# Complex contour and Matsubara form of the density

The Korringa-Kohn-Rostoker (KKR) method describes the electrons by a Green function $G(z)$ of a complex energy $z$. Because $G$ is analytic off the real axis, the density at finite temperature can be written as an integral along a path in the upper half-plane, plus a finite sum over the poles of the Fermi function that lie beneath the path.

## 1. Premises and conventions

**Electrons.** The electrons are independent and are governed by a self-adjoint, energy-independent one-electron Hamiltonian $H$. They are in equilibrium at chemical potential $\mu$ and temperature $T>0$, and $k$ is the Boltzmann constant. Occupations and densities are per spin.

**Green function.** The sign convention is $(z-H)^{-1}$. For a normalised orbital $\phi$, the spectral theorem gives

$$G(z)=\langle\phi|(z-H)^{-1}|\phi\rangle=\int_{-\infty}^{\infty}\frac{\rho(E)}{z-E}\,dE .\tag{1}$$

Here $\rho(E)=\sum_i|\langle\phi|i\rangle|^2\,\delta(E-\varepsilon_i)$ is the density of states (DOS) projected on $\phi$. The sum runs over the eigenstates $|i\rangle$ of $H$, with energies $\varepsilon_i$, and includes an integral over the continuum. The DOS is non-negative and has total weight 1. "The spectrum" means the set of real energies that carries this weight. Section 6 passes from an orbital to a point in space.

**Occupation.** The quantity to be found is

$$n=\int_{-\infty}^{\infty}f(E)\,\rho(E)\,dE,\qquad f(z)=\frac{1}{e^{(z-\mu)/kT}+1}.\tag{2}$$

**Analyticity.** If $z$ lies at a distance $d>0$ from the spectrum, the integrand of (1) is bounded by $\rho/d$ and its $z$ derivative by $\rho/d^2$. Both bounds are integrable, so (1) may be differentiated under the integral sign. Hence $G$ is analytic off the spectrum, and in particular throughout the upper half-plane.

## 2. The DOS at height $\gamma$

Put $z=x+i\gamma$ with $x$ real and $\gamma>0$. Multiplying numerator and denominator by the complex conjugate of the denominator gives

$$-\frac1\pi\,\mathrm{Im}\,\frac{1}{x+i\gamma-E}=L_\gamma(x-E),\qquad L_\gamma(y)=\frac1\pi\,\frac{\gamma}{y^2+\gamma^2}.\tag{3}$$

The Lorentzian $L_\gamma$ has unit area and falls to half its maximum at $y=\pm\gamma$, so $\gamma$ is its half width at half maximum. Since $\rho$ is real, the imaginary part can be taken inside the integral (1):

$$\rho_\gamma(x)\equiv-\frac1\pi\,\mathrm{Im}\,G(x+i\gamma)=\int_{-\infty}^{\infty}\rho(E)\,L_\gamma(x-E)\,dE .\tag{4}$$

**The DOS at height $\gamma$ is the real-axis DOS folded with a Lorentzian of half width $\gamma$.** Three consequences follow.

- Integrating (4) over $x$ and using the unit area of $L_\gamma$ shows that $\rho_\gamma$ has total weight 1 at every height.
- As $\gamma\to0$ the Lorentzian concentrates its weight at $E=x$. Wherever $\rho$ is continuous, this gives $\rho(x)=-\pi^{-1}\,\mathrm{Im}\,G(x+i0)$.
- Differentiating (1) $m$ times and using $|z-E|\ge\gamma$ gives $|d^m\rho_\gamma/dx^m|\le m!/(\pi\gamma^{m+1})$. The height therefore bounds every derivative of $\rho_\gamma$, however sharp the peaks of $\rho$ are.

## 3. The Fermi function in the complex plane

**Poles.** The denominator of $f$ vanishes where $e^{(z-\mu)/kT}=-1$, that is, where $(z-\mu)/kT$ is an odd multiple of $i\pi$. The solutions in the upper half-plane are the Matsubara energies

$$z_j=\mu+i\omega_j,\qquad \omega_j=(2j-1)\pi kT,\qquad j=1,2,\dots\tag{5}$$

Those in the lower half-plane are the complex conjugates $z_j^*$.

**Residues.** At $z=z_j+s$ the denominator is $1-e^{s/kT}=-s/kT+O(s^2)$. Each pole is therefore simple and has residue $-kT$. The same expansion holds at $z_j^*$.

**Periodicity.** The exponential is unchanged when $z$ increases by $2\pi i\,kT$. For real $x$ and integer $N$ this gives

$$f(x+i\gamma_N)=f(x),\qquad \gamma_N=2N\pi kT .\tag{6}$$

**On the line $\mathrm{Im}\,z=2N\pi kT$ the function $f$ equals the real Fermi function.** For $N\ge1$ this line runs midway between $z_N$ and $z_{N+1}$, so $N$ poles lie between it and the real axis.

**Bounds.** With $x=\mathrm{Re}\,z\neq\mu$, the triangle inequality applied to the denominator gives

$$|f(z)|\le\frac{1}{\left|e^{(x-\mu)/kT}-1\right|}.\tag{7}$$

Thus $f$ decays exponentially to the right and stays bounded far to the left, uniformly in $\mathrm{Im}\,z$.

## 4. The contour formula

### Step 1: choose the path

Take a real energy $E_B<\mu$ at a nonzero distance from the spectrum, either below it or in a gap. Take a height $\gamma>0$ that differs from every $\omega_j$, and let $N$ be the number of $\omega_j$ smaller than $\gamma$. The path $C$ rises vertically from $E_B$ to $E_B+i\gamma$ and then runs horizontally to $+\infty+i\gamma$. It crosses the line $\mathrm{Re}\,z=\mu$ above the poles $z_1,\dots,z_N$. Its mirror image in the real axis, also traversed from $E_B$ outwards, is called $C^*$.

### Step 2: apply the residue theorem to one level

By (1), $G$ is a superposition of the functions $g(z)=1/(z-\varepsilon)$ with real $\varepsilon$ in the spectrum. We treat one such function first.

Go out along $C^*$ as far as $\mathrm{Re}\,z=X$, with $X$ larger than both $\mu$ and $\varepsilon$. Then go vertically up to $C$ and return along $C$ to $E_B$. This loop is counterclockwise. On the closing segment, which has length $2\gamma$, we have $|g|\le1/(X-\varepsilon)$, and $f$ is exponentially small by (7). The segment's contribution therefore vanishes as $X\to\infty$.

The loop encloses the $2N$ poles $z_j$ and $z_j^*$ with $j\le N$. It also encloses the pole of $g$ if $\varepsilon>E_B$, and the residue of $fg$ there is $f(\varepsilon)$. With $\theta$ the unit step function, the residue theorem gives

$$\int_{C^*}fg\,dz-\int_Cfg\,dz=2\pi i\Big[\theta(\varepsilon-E_B)f(\varepsilon)-kT\sum_{j=1}^N\big(g(z_j)+g(z_j^*)\big)\Big].\tag{8}$$

### Step 3: use the mirror symmetry

Since $\mu$, $kT$ and $\varepsilon$ are real, $f(z^*)=f(z)^*$ and $g(z^*)=g(z)^*$. The integral along $C^*$ is then the complex conjugate of the integral along $C$, and the left side of (8) equals $-2i\,\mathrm{Im}\int_Cfg\,dz$. On the right side, $g(z_j)+g(z_j^*)=2\,\mathrm{Re}\,g(z_j)$. Dividing by $2\pi i$ and moving the pole sum across gives

$$\theta(\varepsilon-E_B)f(\varepsilon)=-\frac1\pi\,\mathrm{Im}\int_Cf(z)\,g(z)\,dz+2kT\,\mathrm{Re}\sum_{j=1}^Ng(z_j).\tag{9}$$

### Step 4: sum over the spectrum

Multiply (9) by $\rho(\varepsilon)$ and integrate over $\varepsilon$. Let $d$ be the smaller of $\gamma$ and the distance from $E_B$ to the spectrum. Then $|g|\le1/d$ everywhere on $C$. The integral $\int_C|f|\,|dz|$ is finite, because $C$ avoids the poles and $f$ decays by (7). The double integral thus converges absolutely, and Fubini's theorem allows the $\varepsilon$ integration to be done first. By (1) it turns $g$ into $G$.

If $E_B$ lies below the whole spectrum, the step function equals 1 for all the weight, and the left side becomes the occupation (2):

$$\boxed{\;n=-\frac1\pi\,\mathrm{Im}\int_Cf(z)\,G(z)\,dz+2kT\,\mathrm{Re}\sum_{j=1}^NG\big(\mu+i\pi(2j-1)kT\big)\;}\tag{10}$$

If $E_B$ lies in a gap, the same right side equals $\int_{E_B}^\infty f\rho\,dE$. The states below the gap are still contained in $G$, but by (9) their contributions to the integral and to the pole sum cancel.

By Cauchy's theorem, any finite part of $C$ may be deformed within the upper half-plane without changing (10), provided that the starting point is kept and no $z_j$ is crossed.

## 5. The line form and the Matsubara sum

### The line form

Choose $\gamma=\gamma_N$ with $N\ge1$. Return to the one-level identity (9), hold $\varepsilon$ fixed and let $E_B\to-\infty$. The vertical leg has the fixed length $\gamma_N$. On it $f$ is bounded by (7) and $|g|\le1/(\varepsilon-E_B)$, so its contribution vanishes.

On the horizontal leg $f$ is real by (6), so the imaginary part acts on $g$ alone and produces the Lorentzian (3). The imaginary part is taken before the limit, because $\mathrm{Re}\,g$ falls off as $1/x$ and its integral diverges logarithmically. The result is

$$f(\varepsilon)=\int_{-\infty}^{\infty}f(x)\,L_{\gamma_N}(x-\varepsilon)\,dx+2kT\,\mathrm{Re}\sum_{j=1}^Ng(z_j).\tag{11}$$

Multiply again by $\rho(\varepsilon)$ and integrate. The integrand of the double integral is non-negative, so Tonelli's theorem allows the order of integration to be exchanged. With (4) we obtain

$$n=\Lambda_N+P_N,\qquad \Lambda_N=\int_{-\infty}^{\infty}f(x)\,\rho_{\gamma_N}(x)\,dx,\qquad P_N=2kT\,\mathrm{Re}\sum_{j=1}^NG(z_j).\tag{12}$$

This form needs neither a gap nor a lower edge of the spectrum. The line term $\Lambda_N$ is the occupation that the broadened DOS would have at the same $\mu$ and $T$. The pole sum $P_N$ is the correction that removes the effect of the broadening. Each term depends on $N$, while their sum does not.

### The Matsubara sum

In the integral of (11) substitute $x=\varepsilon+\gamma_Nt$:

$$\int_{-\infty}^{\infty}f(x)\,L_{\gamma_N}(x-\varepsilon)\,dx=\frac1\pi\int_{-\infty}^{\infty}\frac{f(\varepsilon+\gamma_Nt)}{1+t^2}\,dt .$$

As $N\to\infty$ at fixed $T$, the numerator tends to 1 for $t<0$ and to 0 for $t>0$. It lies between 0 and 1, so dominated convergence gives the limit $1/2$ for every $\varepsilon$. The integral itself also lies between 0 and 1, and $\rho$ has unit weight. A second use of dominated convergence therefore gives $\Lambda_N\to1/2$, and (12) becomes

$$n=\frac12+2kT\sum_{j=1}^{\infty}\mathrm{Re}\,G(z_j).\tag{13}$$

Comparison with (12) shows that the remainder of this series after $N$ terms is $\Lambda_N-1/2$.

## 6. The density at a point

The density $n(\mathbf r)$ is given by (2) with the local DOS $\rho(\mathbf r,E)=\sum_i|\langle\mathbf r|i\rangle|^2\,\delta(E-\varepsilon_i)$. Its total weight is infinite, so the premise of unit weight has to be replaced. Assume that the spectrum is bounded below, let $E_0$ be a real energy beneath it, and assume that $\int\rho(\mathbf r,E)\,(E-E_0)^{-2}\,dE$ is finite. This admits a local DOS that grows as $E^{1/2}$, for which (1) diverges. Define the subtracted Green function

$$\tilde G(\mathbf r;z)=\int\rho(\mathbf r,E)\left[\frac1{z-E}-\frac1{E_0-E}\right]dE .\tag{14}$$

To see what the subtraction does, repeat Steps 2 and 3 with a real constant $c$ in place of $g$. The pole at $\varepsilon$ is now absent, so

$$0=-\frac1\pi\,\mathrm{Im}\int_Cf(z)\,c\,dz+2kT\,Nc .\tag{15}$$

A real constant thus drops out of the contour formula. Adding (15) with $c=-1/(E_0-\varepsilon)$ to (9) shows that (9) also holds with the bracket of (14), taken at $E=\varepsilon$, in place of $g$.

The bracket equals $(E_0-z)/[(z-E)(E_0-E)]$. On $C$ the triangle inequality gives $|E-E_0|/|z-E|\le1+|z-E_0|/d$, so the modulus of the bracket is at most

$$\frac{|z-E_0|\,\big(1+|z-E_0|/d\big)}{(E-E_0)^2}.$$

This bound is integrable over $E$ with the weight $\rho(\mathbf r,E)$ by assumption. It is integrable along $C$ with the weight $|f|$ by (7). Step 4 therefore applies, and (10) gives $n(\mathbf r)$ when $G$ is replaced by $\tilde G(\mathbf r;z)$. The result is independent of $E_0$, since changing $E_0$ adds a real constant to $\tilde G$.

## 7. The zero-temperature limit

Keep $\mu$ and $\gamma$ fixed and let $N\to\infty$ with $kT=\gamma/(2\pi N)$. Assume that $G(\mu+iy)$ extends continuously to $y=0$. The energies $\omega_j=(j-\tfrac12)\gamma/N$ are the midpoints of $N$ equal intervals between 0 and $\gamma$, and the prefactor $2kT$ is the interval length divided by $\pi$. The pole sum is therefore a Riemann sum:

$$P_N\to\frac1\pi\int_0^\gamma\mathrm{Re}\,G(\mu+iy)\,dy=-\frac1\pi\,\mathrm{Im}\int_{\mu+i\gamma}^{\mu}G(z)\,dz .\tag{16}$$

The last equality uses $dz=i\,dy$ and the downward direction of the path. On $C$ itself, $f$ tends to 1 for $\mathrm{Re}\,z<\mu$ and to 0 for $\mathrm{Re}\,z>\mu$, which cuts the horizontal leg off at $\mu+i\gamma$. The pole sum supplies the leg that descends from there to the real axis. Equation (10) thus becomes $n=-\pi^{-1}\,\mathrm{Im}\int G\,dz$ along a path from $E_B$ to $\mu$ through the upper half-plane.

## 8. A single Lorentzian d level

### Green function

Let one d orbital have the DOS $\rho(E)=L_\Delta(E-\varepsilon_d)$, with centre $\varepsilon_d$ and half width $\Delta>0$, and write $\xi=\varepsilon_d-\mu$. This spectrum covers the whole real axis, so we use the forms (12) and (13). In partial fractions,

$$\rho(E)=\frac1{2\pi i}\left[\frac1{E-\varepsilon_d-i\Delta}-\frac1{E-\varepsilon_d+i\Delta}\right].$$

For $\mathrm{Im}\,z>0$, close the integral (1) in the lower half of the $E$ plane. The arc contributes nothing in the limit, because the integrand falls off as $|E|^{-3}$. The loop is clockwise and encloses the single pole $E=\varepsilon_d-i\Delta$, which gives

$$G(z)=\frac1{z-\varepsilon_d+i\Delta}.\tag{17}$$

By (3), the DOS at height $\gamma$ is $\rho_\gamma(x)=L_{\Delta+\gamma}(x-\varepsilon_d)$. The two half widths add.

### Closed form of the occupation

Define the dimensionless number

$$w=u+iv=\frac12+\frac{\Delta+i\xi}{2\pi kT}.\tag{18}$$

At a Matsubara energy the denominator of (17) is $-\xi+i(\Delta+\omega_j)=2\pi i\,kT\,(w+j-1)$. Since $\mathrm{Re}(q/i)=\mathrm{Im}\,q$ for any complex $q$, one pole contributes

$$2kT\,\mathrm{Re}\,G(z_j)=\frac1\pi\,\mathrm{Im}\,\frac1{w+j-1}=-\frac1\pi\,\frac{v}{(u+j-1)^2+v^2}.\tag{19}$$

For $\mathrm{Re}\,w>0$ the digamma function $\psi=\Gamma'/\Gamma$ has the series

$$\psi(w)=\psi(1)+\sum_{m=0}^\infty\left[\frac1{m+1}-\frac1{m+w}\right].$$

Both $\psi(1)$ and $1/(m+1)$ are real, so $\mathrm{Im}\,\psi(w)=-\sum_{m\ge0}\mathrm{Im}\,[1/(m+w)]$. Inserting (19) into (13), with $m=j-1$, gives

$$\boxed{\;n=\frac12-\frac1\pi\,\mathrm{Im}\,\psi\!\left(\frac12+\frac{\Delta+i\xi}{2\pi kT}\right)\;}\tag{20}$$

As $T\to0$, $|w|$ grows without bound in the right half-plane, where $\psi(w)-\ln w\to0$. The imaginary part of $\ln w$ tends to $\arctan(\xi/\Delta)$, so the occupation tends to

$$n_0=\frac12-\frac1\pi\arctan\frac{\xi}{\Delta}.\tag{21}$$

### The two terms separately

The line term is the occupation of a Lorentzian level of half width $\Delta+\gamma_N$. Replacing $\Delta$ by $\Delta+2N\pi kT$ in (18) replaces $w$ by $w+N$. The pole sum follows from (19) and the recurrence $\psi(w+1)=\psi(w)+1/w$, applied $N$ times. Thus

$$\Lambda_N=\frac12-\frac1\pi\,\mathrm{Im}\,\psi(w+N),\qquad P_N=\frac1\pi\,\mathrm{Im}\big[\psi(w+N)-\psi(w)\big].\tag{22}$$

The terms in $\psi(w+N)$ cancel in the sum, which returns (20) for every $N$.

For a level below the chemical potential, $v<0$ and every term (19) is positive. The line term then decreases steadily towards $1/2$ as the line is raised. The remainder of the Matsubara series is the sum of (19) over $j>N$. For large $N$ the sum of $1/[(u+j-1)^2+v^2]$ over these $j$ approaches $\int_N^\infty dm/m^2=1/N$ in ratio, so

$$\Lambda_N-\frac12\simeq-\frac{v}{\pi N}=-\frac{\xi}{2\pi^2kT\,N}\qquad(N\to\infty).\tag{23}$$

## 9. Numerical illustration

The model system is a transition-metal solute atom in a metal interconnect line. It has five degenerate d orbitals and no spin splitting, and each orbital has the Green function (17). The level position $\xi$ = −0.3 eV and the half width $\Delta$ = 0.1 eV are assumed parameters, so the results are those of the model. The temperature is 600 K.

At this temperature $kT$ is 51.7 meV, and the first pole lies 0.162 eV above the real axis. Equation (18) gives $u$ = 0.8078 and $v$ = −0.9235. The closed form (20) gives an occupation of 0.886331 per orbital and spin, and numerical integration of the definition (2) along the real axis gives 0.886331. The five orbitals and two spins together hold 8.863 electrons. The zero-temperature value (21) is higher, at 8.976 electrons.

In the table, $\Lambda_N$ is found by numerical integration along the line $\mathrm{Im}\,z=\gamma_N$, and $P_N$ by adding the $N$ pole terms, both as defined in (12).

| $N$ | $\gamma_N$ (eV) | Line term $\Lambda_N$ | Pole sum $P_N$ | $\Lambda_N+P_N$ |
|---|---|---|---|---|
| 1 | 0.325 | 0.691063 | 0.195268 | 0.886331 |
| 2 | 0.650 | 0.619734 | 0.266597 | 0.886331 |
| 5 | 1.62 | 0.554678 | 0.331653 | 0.886331 |
| 20 | 6.50 | 0.514462 | 0.371870 | 0.886331 |

Raising the line moves weight from the line term to the pole sum, and every row reproduces the closed form. At $N=5$ the peak of the DOS per orbital and spin is lowered from $1/(\pi\Delta)$ = 3.18 per eV on the real axis to $1/[\pi(\Delta+\gamma_5)]$ = 0.185 per eV on the line. The broadened DOS alone would miss 3.32 of the d electrons, and the values of $G$ at the five poles restore them.

The line term falls towards $1/2$ and the pole sum rises towards $n-1/2$ as more poles lie beneath the line, while their sum stays at $n$ = 0.886. The curves in the figure are the closed forms (22), drawn continuously between the integer values of $N$, for $\xi$ = −0.3 eV, $\Delta$ = 0.1 eV and $T$ = 600 K. The points are the numerical values from the table.

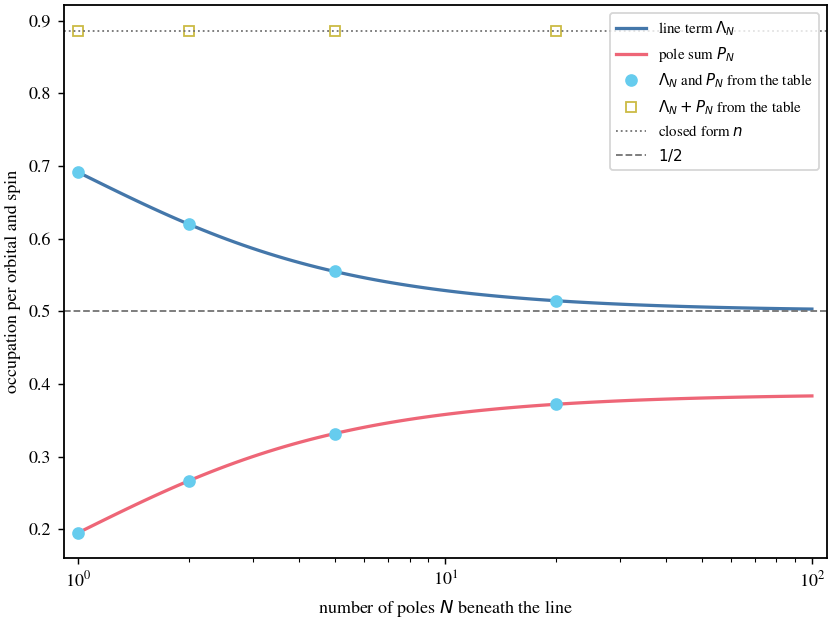

The Matsubara series (13), cut off after 100 terms, gives 0.883401. It falls short of the closed form by 0.002930, and the asymptotic formula (23) gives 0.002939 for this remainder.